\section{Attenuation length of a duct with pumping walls}

Carbon monoxide enters a pipe that carries EUV light. The inner wall is coated with a getter, which captures part of the gas, and the far end is shut. This page derives how the partial pressure of CO falls along the pipe, first from a balance of flows and then from the histories of single molecules.

\subsection{Result and conventions}

The coordinate $x$ runs from the inlet, $x=0$, to the closed end, $x=L$. The inlet is held at the partial pressure $P_0$, and $P(x)$ is the steady partial pressure inside. Two positive constants describe the duct:
\begin{itemize}
\item $s$, the wall pumping speed per unit length (unit m$^2$/s). A slice of length $dx$ removes the throughput $sP\,dx$.
\item $c$, the conductance multiplied by length (unit m$^4$/s). A piece of length $\ell$ without wall pumping has the conductance $c/\ell$.
\end{itemize}
Throughput is pressure times volume per time, counted positive towards the closed end. With the attenuation length
\begin{equation}
\lambda=\sqrt{\frac{c}{s}}
\label{eq:lambda}
\end{equation}
the pressure profile and the fraction that reaches the closed end are
\begin{equation}
\frac{P(x)}{P_0}=\frac{\cosh[(L-x)/\lambda]}{\cosh(L/\lambda)},
\qquad
\frac{P(L)}{P_0}=\frac{1}{\cosh(L/\lambda)} .
\label{eq:result}
\end{equation}
For $L\to\infty$ at fixed $x$ the profile becomes $e^{-x/\lambda}$, so $\lambda$ is the distance over which the pressure in a long duct falls by the factor $e$.

\subsection{Route 1: balance of flows}

Between $x$ and $x+\ell$ the pressure difference drives the throughput $(c/\ell)[P(x)-P(x+\ell)]$. As $\ell\to0$ this becomes
\begin{equation}
Q(x)=-c\,\frac{dP}{dx}.
\label{eq:flux}
\end{equation}
In the steady state, the gas that enters a slice and does not leave it has been captured by its wall:
\begin{equation}
Q(x)-Q(x+dx)=sP\,dx
\quad\Longrightarrow\quad
-\frac{dQ}{dx}=sP .
\label{eq:balance}
\end{equation}
Inserting Eq.~(\ref{eq:flux}) gives
\begin{equation}
c\,\frac{d^2P}{dx^2}=sP .
\label{eq:ode}
\end{equation}
The functions $\cosh[(L-x)/\lambda]$ and $\sinh[(L-x)/\lambda]$ both solve this equation and are linearly independent. The general solution is therefore
\begin{equation}
P(x)=a_1\cosh\frac{L-x}{\lambda}+a_2\sinh\frac{L-x}{\lambda}.
\end{equation}
No gas passes the closed end, so $Q(L)=0$ and $P'(L)=-a_2/\lambda=0$. Hence $a_2=0$. The inlet condition $P(0)=P_0$ then gives $a_1=P_0/\cosh(L/\lambda)$, which is Eq.~(\ref{eq:result}).

The same solution yields the pumping speed that the coated pipe offers at its inlet:
\begin{equation}
S_{\rm in}=\frac{Q(0)}{P_0}=\sqrt{cs}\,\tanh\frac{L}{\lambda}.
\label{eq:sin}
\end{equation}
Integrating $sP/P_0$ over the whole pipe gives the same expression, as conservation of gas requires.

\subsection{Route 2: histories of molecules}

\paragraph{The walk.} Divide the duct into $N$ steps of length $a=L/N$. In each time interval $t_h$ a molecule is captured with probability $q$, where $0<q<1$. Otherwise it hops by one step, to either side with equal probability. The survival probability per hop is $w=1-q$.

Replace the closed end by a mirror plane and add the mirror image of the duct behind it. By symmetry no net flow crosses this plane, so the densities in the original half are unchanged. The sites are now $m=-N,\dots,N$, with the closed end at $m=0$ and $x=L-ma$ in the original half. Both outer sites are held at the inlet number density $n_0$.

\paragraph{Tracing back.} Consider the molecules now at site $m$, with $|m|<N$. Each history that last left an outer site $T$ hops ago contributes the density $n_0(w/2)^T$. Molecules that have been inside since the start, $k$ hops ago, carry a factor $w^k$, which vanishes as $k\to\infty$. Read backwards, each remaining history is a path from $m$ that reaches an outer site for the first time after $T$ hops. In a symmetric walk without capture, such a path has the probability $2^{-T}$. Summing over all paths gives
\begin{equation}
\frac{n_m}{n_0}=\left\langle w^{T}\right\rangle_m ,
\label{eq:survival}
\end{equation}
where the average runs over the first-arrival time $T$ of a capture-free symmetric walk that starts at $m$. The pressure ratio is thus a mean survival probability.

\paragraph{The average.} Define $\theta>0$ by $w\cosh\theta=1$. Let $X_k$ be the position of the capture-free walk after $k$ hops, and set $Z_k=w^k\cosh(\theta X_k)$. The mean of $Z_{k+1}$ at given $X_k$ is
\begin{equation}
w^{k+1}\,\frac{\cosh[\theta(X_k+1)]+\cosh[\theta(X_k-1)]}{2}
=w^{k+1}\cosh\theta\,\cosh(\theta X_k)=Z_k ,
\label{eq:martingale}
\end{equation}
so $Z_k$ is a martingale. Up to the time $T$ it is bounded by $\cosh(\theta N)$. The walk reaches an outer site with probability one, because any $2N$ successive hops have a fixed positive chance of all going the same way. The optional stopping theorem therefore applies and equates the starting value with the mean at arrival:
\begin{equation}
\cosh(\theta m)=\left\langle w^{T}\right\rangle_m\cosh(\theta N)
\quad\Longrightarrow\quad
\frac{n_m}{n_0}=\frac{\cosh(\theta m)}{\cosh(\theta N)} .
\label{eq:discrete}
\end{equation}

\paragraph{Matching to the duct.} Let $A$ be the cross-section. A site holds $Aa\,n_m$ molecules, so the net number flow between neighbours is $wAa(n_m-n_{m+1})/(2t_h)$. The capture rate per length is $qAn_m/t_h$. The choice
\begin{equation}
t_h=\frac{Aa^2}{2c},\qquad q=\frac{s\,t_h}{A}=\frac{s a^2}{2c}
\label{eq:match}
\end{equation}
makes the capture rate per length equal to $sn_m$. It makes the flow equal to $wc$ times the density difference per length, and $w\to1$ as $a\to0$. In this limit, expanding $\cosh\theta=1/(1-q)$ on both sides gives $\theta^2/2\to q$, so
\begin{equation}
\frac{\theta}{a}\to\sqrt{\frac{s}{c}}=\frac1\lambda,\qquad
\theta N\to\frac{L}{\lambda},\qquad
\theta m\to\frac{L-x}{\lambda}.
\end{equation}
At uniform temperature $P$ is proportional to $n$, and Eq.~(\ref{eq:discrete}) becomes Eq.~(\ref{eq:result}).

\subsection{Numbers for a model pipe}

Take a round pipe of radius $r=$ 2 cm and length $L=$ 1 m at 295 K, with CO of mass 28 amu. The getter captures a molecule with an assumed probability $\alpha=$ 0.005 per wall impact. The flow is free molecular, and molecules that are not captured leave the wall diffusely. With the mean speed $\bar v=\sqrt{8k_BT/(\pi m_{\rm CO})}$, Knudsen's formula for a long tube gives $c$. The impact rate $n\bar v/4$ per area, taken for a nearly isotropic gas, gives $s$:
\begin{equation}
c=\frac{2\pi}{3}r^3\bar v,\qquad
s=2\pi r\,\alpha\,\frac{\bar v}{4},\qquad
\lambda=\frac{2r}{\sqrt{3\alpha}} .
\label{eq:pipe}
\end{equation}
The mean speed cancels in $\lambda$. At fixed $\alpha$, the attenuation length therefore depends on neither the temperature nor the molecular mass.

The model pipe has $c=$ 0.00791 m$^4$/s and $s=$ 0.0742 m$^2$/s, hence $\lambda=$ 32.7 cm. The one-dimensional description takes the pressure to vary slowly over one radius, $r\ll\lambda$; here $r/\lambda=$ 0.0612. The closed end receives the fraction 0.0934 of the inlet pressure, and the inlet pumping speed from Eq.~(\ref{eq:sin}) is 0.0241 m$^3$/s.

Near the inlet the pressure almost follows the exponential of a long duct, but it levels off towards the closed end, where it is higher than the exponential by a factor of 2.0. The curves show $P(x)/P_0$ from Eq.~(\ref{eq:result}) and $e^{-x/\lambda}$ for the same attenuation length, with $r=$ 2 cm, $L=$ 1 m and $\alpha=$ 0.005 held fixed.

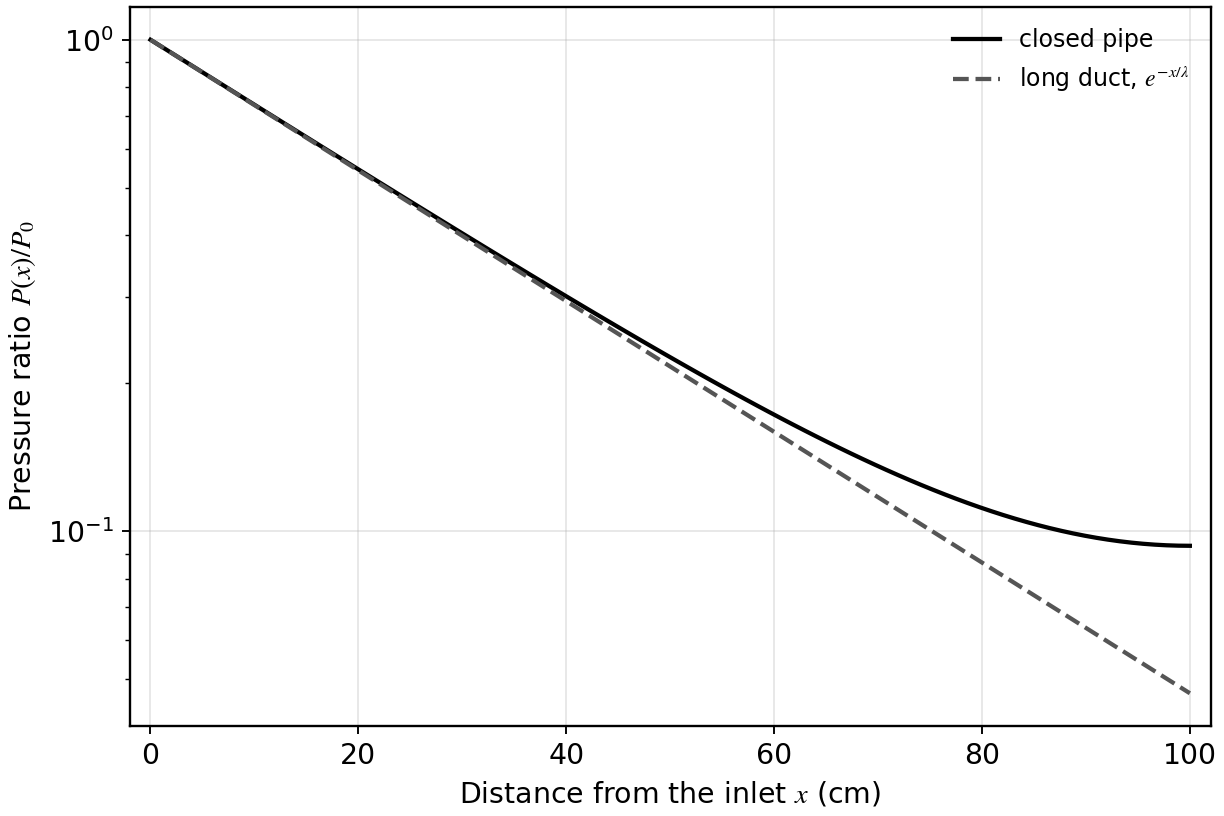

To reduce the pressure by a factor 1000 at the closed end, Eq.~(\ref{eq:result}) requires the length $\lambda\,\mathrm{arcosh}(P_0/P(L))=$ 2.48 m.

Equation~(\ref{eq:discrete}) at $m=0$, with $q$ from Eq.~(\ref{eq:match}), shows the approach to the continuous duct:

\begin{center}
\begin{tabular}{cc}
\hline
Number of steps $N$ & Fraction at the closed end \\
\hline
4 & 0.0588 \\
8 & 0.0847 \\
16 & 0.0912 \\
$N\to\infty$ & 0.0934 \\
\hline
\end{tabular}
\end{center}

\subsection{What each route assumes}

\paragraph{Both routes.} The state is steady, and $c$ and $s$ are constant along the duct and independent of pressure. In particular, the getter does not fill up. One coordinate suffices to describe the gas. The wall releases no CO, and the end plate neither pumps nor leaks.

\paragraph{Route 1.} The throughput is proportional to the local pressure gradient, and the capture is proportional to the local pressure. The derivation of Eq.~(\ref{eq:result}) needs no picture of molecular motion: any mechanism that obeys these two laws gives the same profile.

\paragraph{Route 2.} Molecules move independently of each other. Their hops are symmetric and have no memory, and the chance of capture is the same at every hop. The temperature is uniform, so that density stands for pressure. The step length tends to zero at fixed $c$ and $s$. The gradient law of Route 1 is not a premise here; it follows from the hops in this limit.